Dear colleague,

The open-circuit potential you record while PtCl₄²⁻ replaces a copper adlayer on platinum can be turned into a coverage and a rate constant. For a Langmuir adlayer of an m-valent metal that starts complete and is removed by first-order replacement,

  E(t) = E_h + (RT/(mF)) ln[exp(kt) − 1],  t > 0.

Here E_h is the equilibrium potential at half coverage for the ion activity in your solution, and k is the replacement rate constant. At late times the slope tends to RTk/(mF). Below I derive both statements, then work out what they let you test and what the charge stored at the interface does to them.

CONVENTIONS AND PREMISES

E is the potential of the electrode against a reference electrode. R is the gas constant, F the Faraday constant, T the absolute temperature and ln the natural logarithm. The coverage θ is the fraction of adsorption sites that hold a copper atom. The time t is counted from the start of the replacement. I write M for the adlayer metal, so for copper M is Cu and m = 2.

P1. The surface has a fixed number of equivalent sites, each empty or holding one adatom. Adatoms do not interact, and all arrangements of a given number of them are equally probable. Platinum deposited during the replacement changes neither the number of sites nor their binding free energy.

P2. Adatoms exchange with dissolved ions through

  M^(m+) + m e⁻ + empty site ⇌ M(ads).

The adatom is neutral. This exchange is so fast compared with the net loss of adatoms that it is at equilibrium at every instant.

P3. The temperature, the ion activity a at the surface, the reference potential and the bulk composition of the electrode are constant.

P4. No external current flows. Replacement removes adatoms at the rate kθ per site, with k independent of time, coverage and potential. A constant supply of the oxidant at the surface is part of this premise.

P5. The adlayer is complete at the start: θ(0) = 1.

For your system the two half-reactions are

  Cu(ads) → Cu²⁺ + 2 e⁻
  PtCl₄²⁻ + 2 e⁻ → Pt + 4 Cl⁻,

and their sum is

  Cu(ads) + PtCl₄²⁻ → Pt + Cu²⁺ + 4 Cl⁻.

Both sides carry the charge −2, and one platinum atom is deposited per copper atom oxidised by the complex.

STEP 1. THE CHEMICAL POTENTIAL OF THE ADLAYER

Put N adatoms on S sites. The number of arrangements is

  W(N) = S! / [N! (S − N)!].

Adding one adatom changes this number by the factor

  W(N + 1)/W(N) = (S − N)/(N + 1).

Let g be the free energy of an occupied site minus that of an empty one, without the entropy of arrangement. The free energy of the adlayer then rises by

  g − k_B T ln[(S − N)/(N + 1)]

when one adatom is added, where k_B is the Boltzmann constant. Now let S and N grow with N/S = θ held fixed. The argument of the logarithm tends to (1 − θ)/θ. Per mole of adatoms this gives

  μ_ads = μ°_ads + RT ln[θ/(1 − θ)].   (1)

The standard term μ°_ads is the Avogadro constant times g. It does not depend on θ, because the adatoms do not interact.

STEP 2. THE POTENTIAL AT A GIVEN COVERAGE

Let φ_M and φ_S be the inner electric potentials of the metal and the solution. The electrochemical potentials of the ion and of the electron are

  ion:    μ°_ion + RT ln a + mFφ_S
  electron: μ_e − Fφ_M.

Equilibrium of the exchange in P2 requires the ion plus m electrons to have the same total as the adatom:

  μ°_ion + RT ln a + mFφ_S + mμ_e − mFφ_M = μ°_ads + RT ln[θ/(1 − θ)].

Solving for the potential difference gives

  φ_M − φ_S = (μ°_ion + mμ_e − μ°_ads)/(mF) + (RT/(mF)) ln[a(1 − θ)/θ].

By P3 the measured E differs from φ_M − φ_S by a constant. I collect that constant and the first term on the right into a standard potential E°. Then

  E = E° + (RT/(mF)) ln a + (RT/(mF)) ln[(1 − θ)/θ].   (2)

At θ = 1/2 the last logarithm vanishes. The half-coverage potential is therefore

  E_h = E° + (RT/(mF)) ln a.   (3)

It is convenient to name the voltage that multiplies the logarithms:

  w = RT/(mF).

Equation (2) becomes

  E = E_h + w ln[(1 − θ)/θ].   (4)

The sign can be read directly: a smaller coverage means a larger E, so the potential climbs as copper is lost.

STEP 3. THE COVERAGE AT A GIVEN TIME

Premise P4 states

  dθ/dt = −kθ.

Multiply θ by exp(kt) and differentiate:

  d[θ exp(kt)]/dt = exp(kt)(dθ/dt + kθ) = 0.

The product θ exp(kt) is thus constant, and by P5 it equals 1. Hence

  θ(t) = exp(−kt).   (5)

STEP 4. THE TRANSIENT

From equation (5),

  (1 − θ)/θ = 1/θ − 1 = exp(kt) − 1.

Inserting this into equation (4) gives the result:

  E(t) = E_h + w ln[exp(kt) − 1].   (6)

The potential crosses E_h when exp(kt) = 2, at the time

  t_h = (ln 2)/k.

As t falls to zero, exp(kt) − 1 approaches kt, and E approaches E_h + w ln(kt), which goes to minus infinity. This follows from equation (4), in which a completely filled adlayer has no finite equilibrium potential.

If the adlayer starts with a coverage θ₀ below 1, equation (5) is replaced by θ = θ₀ exp(−kt), and the transient becomes

  E(t) = E_h + w ln[exp(kt)/θ₀ − 1].

This is equation (6) with t replaced by t + t₀, where t₀ = −(ln θ₀)/k. An incomplete start enters the same curve at a later point and has a finite initial potential.

STEP 5. THE SLOPE

Differentiating equation (6) gives

  dE/dt = wk exp(kt)/[exp(kt) − 1] = wk/[1 − exp(−kt)].   (7)

As kt grows, exp(−kt) tends to zero, and

  dE/dt → wk = RTk/(mF).   (8)

With equation (5), the slope can also be written as wk/(1 − θ). It is twice the late slope at half coverage, and it falls towards the late slope from above. A second differentiation confirms the fall:

  d²E/dt² = −wk² exp(kt)/[exp(kt) − 1]² < 0.

The late straight line also has a definite position. Factor exp(kt) out of the logarithm in equation (6):

  E(t) = E_h + wkt + w ln[1 − exp(−kt)].   (9)

The last term is negative and tends to zero. The transient therefore approaches the line E_h + wkt from below. Extrapolated back to t = 0, that line meets the potential axis at E_h. One straight-line fit thus yields two quantities: k from the slope and E_h from the intercept. For an incomplete start, the intercept is E_h − w ln θ₀ instead, while the slope is unchanged.

Changing the copper activity from a to a′ shifts E_h by w ln(a′/a), by equation (3). If k does not depend on the copper activity either, the two transients are parallel.

TWO TESTS YOU CAN APPLY TO A RECORD

The first test needs neither E_h nor a late straight section. Read the potential at a time t and again at 2t. Since

  exp(2kt) − 1 = [exp(kt) − 1][exp(kt) + 1],

equation (6) gives

  D = E(2t) − E(t) = w ln[exp(kt) + 1].   (10)

Solved for the rate constant, this is

  k = (1/t) ln[exp(D/w) − 1].   (11)

The right side must come out the same for every pair of readings. Moreover exp(kt) + 1 exceeds 2 for t > 0, so D must exceed w ln 2. A smaller D contradicts at least one of the premises.

The second test concerns the order of the replacement. Suppose adatoms were removed at a constant rate, so that θ = 1 − t/t_f until the adlayer is gone at t_f. Equation (4) would then give

  E = E_h + w ln[t/(t_f − t)],
  dE/dt = w t_f/[t(t_f − t)].

This slope has its minimum at t_f/2 and rises afterwards. The first-order slope in equation (7) falls throughout. With the isotherm in equation (4) granted, a slope that rises again rules out the first-order law with constant k.

THE CHARGE STORED AT THE INTERFACE

If the surface charge of the metal changes with its potential, the electrons released by copper and those taken by the complex cannot balance completely. To see what this does, I now replace the coverage law in P4 by a law for the oxidant: its reduction draws the current density kQθ from the metal. Here Q = m e n_s is the charge of a full adlayer per area, e is the elementary charge and n_s is the number of sites per area. I also assume that the surface charge of the metal depends on E alone, with a constant capacitance C per area.

Dissolving adatoms deliver electrons to the metal, with charge of magnitude −Q dθ/dt per area and time. The oxidant withdraws electrons at the rate kQθ. Without an external current, the charge balance is

  C dE/dt = kQθ + Q dθ/dt.   (12)

Equation (4) gives

  dE/dt = −w (dθ/dt)/[θ(1 − θ)].

Insert this into equation (12), divide by Q and define the pure number b = Cw/Q. The result is

  −dθ/dt = kθ / {1 + b/[θ(1 − θ)]}.   (13)

For C → 0 at fixed θ between 0 and 1, this becomes the law in P4. The slope of the transient follows from the last two relations:

  dE/dt = wkθ/[θ(1 − θ) + b].   (14)

The late slope wk is therefore reached while θ is much smaller than 1 but still much larger than b. When θ falls far below b, the slope tends to zero, because the few remaining adatoms no longer sustain a current that can charge the interface at the rate wk.

The time needed to go from a coverage θ₀ < 1 to a lower coverage θ follows by integrating equation (13). With the decomposition

  1/[x²(1 − x)] = 1/x² + 1/x + 1/(1 − x),

the integral is

  t = (1/k) ln(θ₀/θ) + τ,
  τ = (b/k) {1/θ − 1/θ₀ + ln[θ₀(1 − θ)/(θ(1 − θ₀))]}.   (15)

The first term is the time without capacitance. The second, τ, is the delay caused by charging.

NUMERICAL ILLUSTRATION: COPPER ON PLATINUM WITH PtCl₄²⁻

Take a model copper adlayer with m = 2 at 298.15 K and an assumed rate constant k = 0.05 s⁻¹. The numbers below belong to this model. I quote potentials relative to E_h, so no value of E_h is needed.

The voltage w is 12.8 mV. The late slope from equation (8) is 0.642 mV/s, and half coverage is reached after 13.9 s. Equation (6) gives:

  t = 5 s:  E − E_h = −16.2 mV
  t = 20 s:  E − E_h = 6.95 mV
  t = 40 s:  E − E_h = 23.8 mV
  t = 60 s:  E − E_h = 37.9 mV

The first reading lies below E_h and the others above it. At the last one, the coverage has fallen to 0.0498, and the transient is 0.656 mV below its late straight line.

E − E_h is plotted here against the time t for the model adlayer, with m = 2, T = 298.15 K and k = 0.05 s⁻¹, together with the late straight line wkt. The transient climbs steeply at first, passes through zero at the marked time of half coverage, and then approaches the line from below.

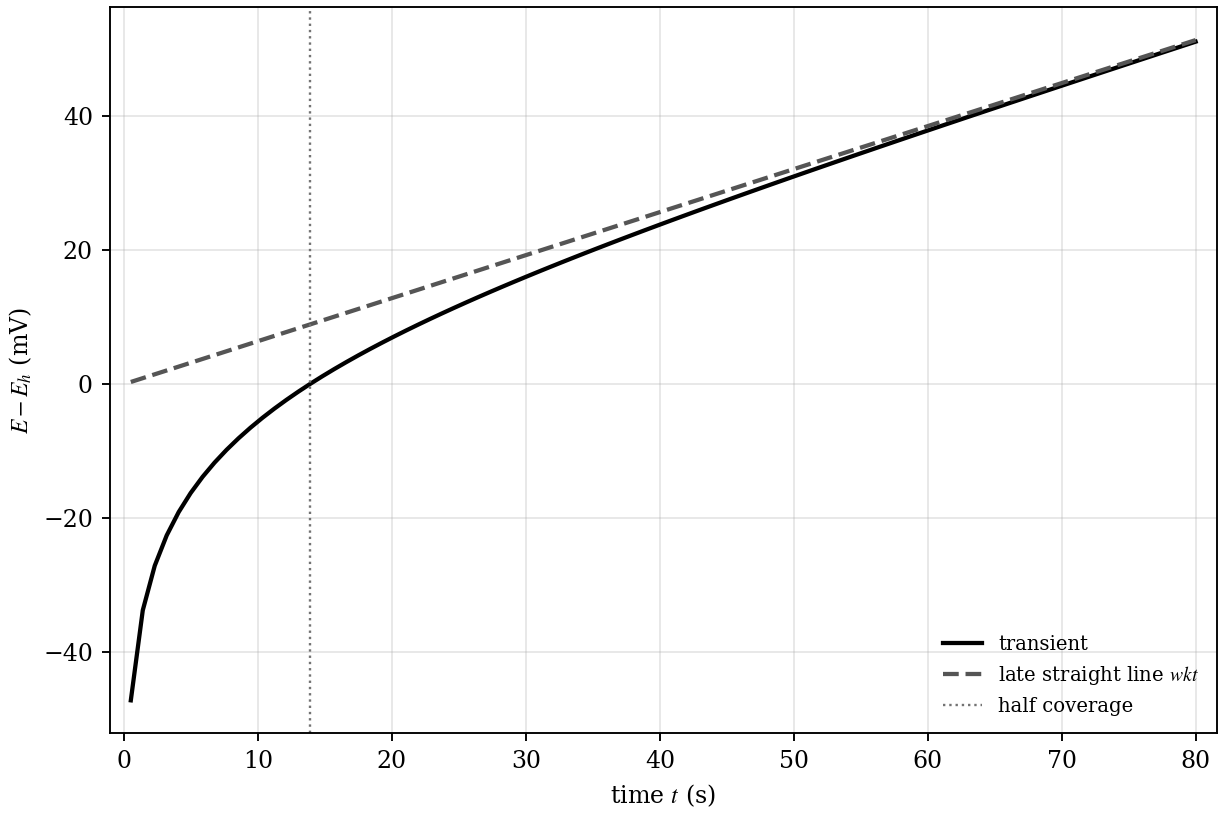

The second and third readings form a pair at t and 2t. Their difference is D = 16.9 mV, above the bound w ln 2 = 8.90 mV. Equation (11) returns k = 0.0500 s⁻¹, the value put in.

For the charging delay, assume n_s = 15 sites per nm² and C = 0.2 C V⁻¹ m⁻². A full adlayer then holds Q = 4.81 C/m², and b = 5.35 × 10⁻⁴. Start at an assumed coverage of θ₀ = 0.99 and end at the coverage of the last reading. Without capacitance this passage takes 59.8 s. Equation (15) adds a delay of τ = 0.285 s, which is 0.48 percent of that time. For these parameters, charging the interface thus lengthens the whole passage by less than one part in a hundred.